Dear colleague,

Your silicon sensor has a grounded proof mass between two fixed plates, and you asked how far its force balance can be driven before the feedback acceleration departs from a straight line. With the mass at the centre it does not depart at all. The range is set by the voltages you allow on the plates. Here is the derivation, followed by what an error in centring does.

\textbf{Premises and signs.} The mass $m$ moves along one axis. Its displacement $x$ from the centre is positive towards plate 1, so the two gaps are $d-x$ and $d+x$, with $|x|<d$. Each gap has overlap area $A$ and permittivity $\varepsilon$, and its field is taken as uniform, without fringing. The doped silicon mass is treated as an ideal conductor at zero potential. All facing surfaces have the same work function, so the applied voltages are also the voltages across the gaps. The voltages vary slowly enough for electrostatics to hold at each instant. The suspension is relaxed at $x=0$. The bias $V_B$ is positive, and the plates carry
\begin{equation}
V_1=V_B+v,\qquad V_2=V_B-v .
\label{drive}
\end{equation}

\textbf{The force of one plate.} Gap 1 has capacitance $C_1=\varepsilon A/(d-x)$. Let the mass move by $\mathrm{d}x$ while a source holds $V_1$ fixed. The charge rises by $V_1\,\mathrm{d}C_1$, so the source delivers the energy $V_1^2\,\mathrm{d}C_1$. The stored energy $C_1V_1^2/2$ rises by half of that. Energy conservation assigns the other half to mechanical work:
\begin{equation}
F_1\,\mathrm{d}x=V_1^2\,\mathrm{d}C_1-\tfrac12V_1^2\,\mathrm{d}C_1
\quad\Longrightarrow\quad
F_1=\frac{\varepsilon A V_1^2}{2(d-x)^2}.
\end{equation}
This force is positive, so plate 1 attracts the mass. The same argument with $C_2=\varepsilon A/(d+x)$ gives an attraction towards plate 2, which is a negative force. The grounded mass separates the two gaps, so their energies add, and so do the forces:
\begin{equation}
F=\frac{\varepsilon A}{2}\left[\frac{V_1^2}{(d-x)^2}-\frac{V_2^2}{(d+x)^2}\right].
\label{force}
\end{equation}

\textbf{The mass at the centre.} At $x=0$ the two denominators are equal, and the difference of squares factorises:
\begin{equation}
F=\frac{\varepsilon A}{2d^2}\,(V_1+V_2)(V_1-V_2).
\end{equation}
The drive (\ref{drive}) keeps the sum at $2V_B$ and makes the difference $2v$. The feedback acceleration $a=F/m$ is therefore
\begin{equation}
a=\frac{2\varepsilon A V_B}{m d^2}\,v .
\label{linear}
\end{equation}
No power of $v$ has been dropped. The quadratic parts of the two attractions are equal and cancel.

To connect this with the quantity you measure, let the housing accelerate at $a_h$ along the axis, and let $g_x$ be the gravitational acceleration along it. A mass held at $x=0$ shares the housing's acceleration, and its relaxed suspension exerts no force. Newton's law then reads $ma_h=F+mg_x$, so
\begin{equation}
a=a_h-g_x .
\end{equation}
The voltage $v$ is thus a linear measure of the specific force.

\textbf{Where the range ends.} Let the electronics supply plate voltages of one polarity, from zero to $2V_B$. Both voltages in (\ref{drive}) stay within these bounds when $|v|\le V_B$. Inserting the end point in (\ref{linear}) gives
\begin{equation}
|a|\le a_{\max}=\frac{2\varepsilon A V_B^2}{m d^2}.
\label{range}
\end{equation}
At $v=V_B$ plate 2 is at zero voltage and plate 1 at $2V_B$. The force of plate 1 alone is $\varepsilon A(2V_B)^2/(2d^2)$, which agrees with $ma_{\max}$. The limit belongs to the drive: equation (\ref{linear}) would remain linear for $|v|>V_B$, but one plate would then need the opposite polarity.

How do two quadratic attractions add up to a straight line? The plot shows the acceleration from each plate and their sum over the whole drive range, with the mass held at $x=0$ and the bias $V_B$ fixed. The two parabolas curve in opposite senses and their sum is straight right up to the ends, where one plate exerts no force and the other supplies all of $a_{\max}$.

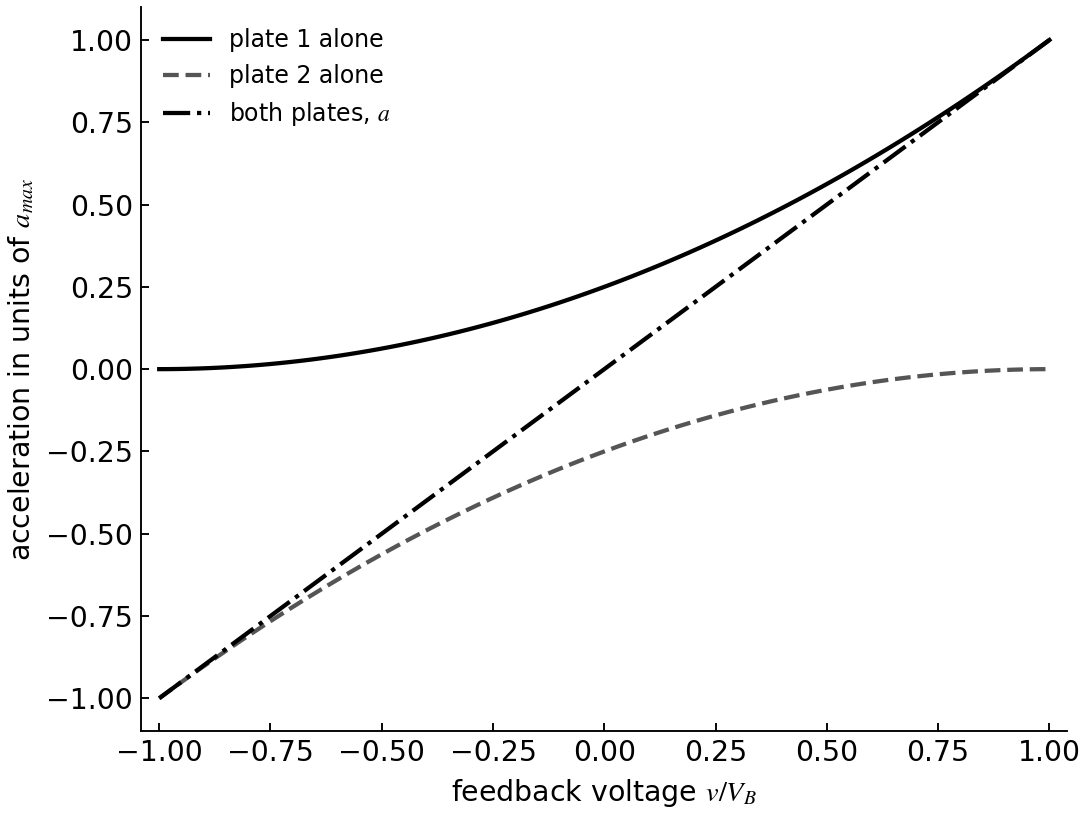

You may also ask whether half the supply voltage is the best bias. Let the supply span $0$ to $V_s$, with $V_B$ free between these values. The symmetric swing is then $|v|\le\min(V_B,V_s-V_B)$, and the largest acceleration is proportional to
\begin{equation}
V_B\min(V_B,V_s-V_B)=
\begin{cases}
V_B^2, & V_B\le V_s/2,\\[2pt]
V_s^2/4-(V_B-V_s/2)^2, & V_B\ge V_s/2 .
\end{cases}
\end{equation}
The first branch rises up to $V_B=V_s/2$ and the second falls beyond it, so the best bias is $V_B=V_s/2$. The range is then $\varepsilon A V_s^2/(2md^2)$. No other choice of plate voltages within the supply gives more at the centre, because $|V_1^2-V_2^2|\le V_s^2$. Linearising by bias therefore costs no range.

\textbf{What centring contributes.} Write $u=v/V_B$ and $\xi=x/d$. Dividing (\ref{force}) by $ma_{\max}$ gives
\begin{equation}
\frac{a}{a_{\max}}=\frac14\left[\frac{(1+u)^2}{(1-\xi)^2}-\frac{(1-u)^2}{(1+\xi)^2}\right].
\end{equation}
Over the common denominator $(1-\xi^2)^2$, the numerator is the difference of the squares of $(1+u)(1+\xi)$ and $(1-u)(1-\xi)$. The difference of these two products is $2(u+\xi)$ and their sum is $2(1+u\xi)$. Hence
\begin{equation}
\frac{a}{a_{\max}}=\frac{(u+\xi)(1+u\xi)}{(1-\xi^2)^2}.
\label{offset}
\end{equation}
The coefficient of $u^2$ is $\xi/(1-\xi^2)^2$. It vanishes at $\xi=0$ and nowhere else between the plates, so at fixed position the response is free of curvature precisely when the mass is at the centre. To first order in $\xi$ the right side of (\ref{offset}) is $u+(1+u^2)\xi$. A fixed displacement thus adds a zero shift $\xi$ and a curvature term $\xi u^2$, both in units of $a_{\max}$.

The same expansion gives the slope of the force at fixed voltages:
\begin{equation}
\left.\frac{\partial F}{\partial x}\right|_{x=0}
=\frac{ma_{\max}}{d}(1+u^2)
=\frac{2\varepsilon A}{d^3}\,(V_B^2+v^2).
\label{spring}
\end{equation}
It is positive, so a small displacement from the centre changes the plate force in the direction of the displacement, which acts as a negative stiffness. A suspension of stiffness $k$ leaves the net stiffness $k-\partial F/\partial x$. This stays positive over the whole drive range, ends included, if $k>2ma_{\max}/d$. With a softer suspension the feedback has to supply the missing stiffness near the ends of the range, or throughout it. If the loop lowers $v$ by $G$ per unit of displacement, (\ref{linear}) shows that it adds the stiffness $2\varepsilon A V_B G/d^2$.

\textbf{A numerical illustration.} Consider a model of your microgravity sensor with an assumed silicon mass of 5 mg, an assumed plate area of 4 mm$^2$ and an assumed gap of 10 $\mu$m on each side. The gaps are evacuated, so $\varepsilon=\varepsilon_0$. The dielectric constant of silicon does not enter, because the field occupies the gaps and the mass is treated as a conductor. Let the bias be 0.5 V, so that each plate is driven between zero and 1 V.

Equation (\ref{range}) gives
\begin{equation}
a_{\max}=35.4\ \mathrm{mm/s^2},
\end{equation}
which corresponds to a force of 177 nN. The scale factor $a/v$ is 70.8 mm/s$^2$ per volt. A specific force of 10 $\mu$m/s$^2$, which is 1.02 millionths of standard gravity, is balanced by $v=0.141$ mV.

Now let the loop hold the mass at an assumed distance of 1 nm from the centre, towards plate 1. By (\ref{offset}), the plates then produce an acceleration of 3.54 $\mu$m/s$^2$ even at $v=0$. At $v=V_B$ the electrostatic acceleration exceeds the linear value by 7.08 $\mu$m/s$^2$. These are the electrostatic parts; a suspension of stiffness $k$ adds $-kx/m$. The stiffness that keeps the mass statically stable at fixed voltages over the whole range must exceed 0.0354 N/m.

For this model, then, the linear range is $\pm35.4$ mm/s$^2$, reached at $v=\pm V_B$ with the mass at the centre.

With best regards,

Your theorist colleague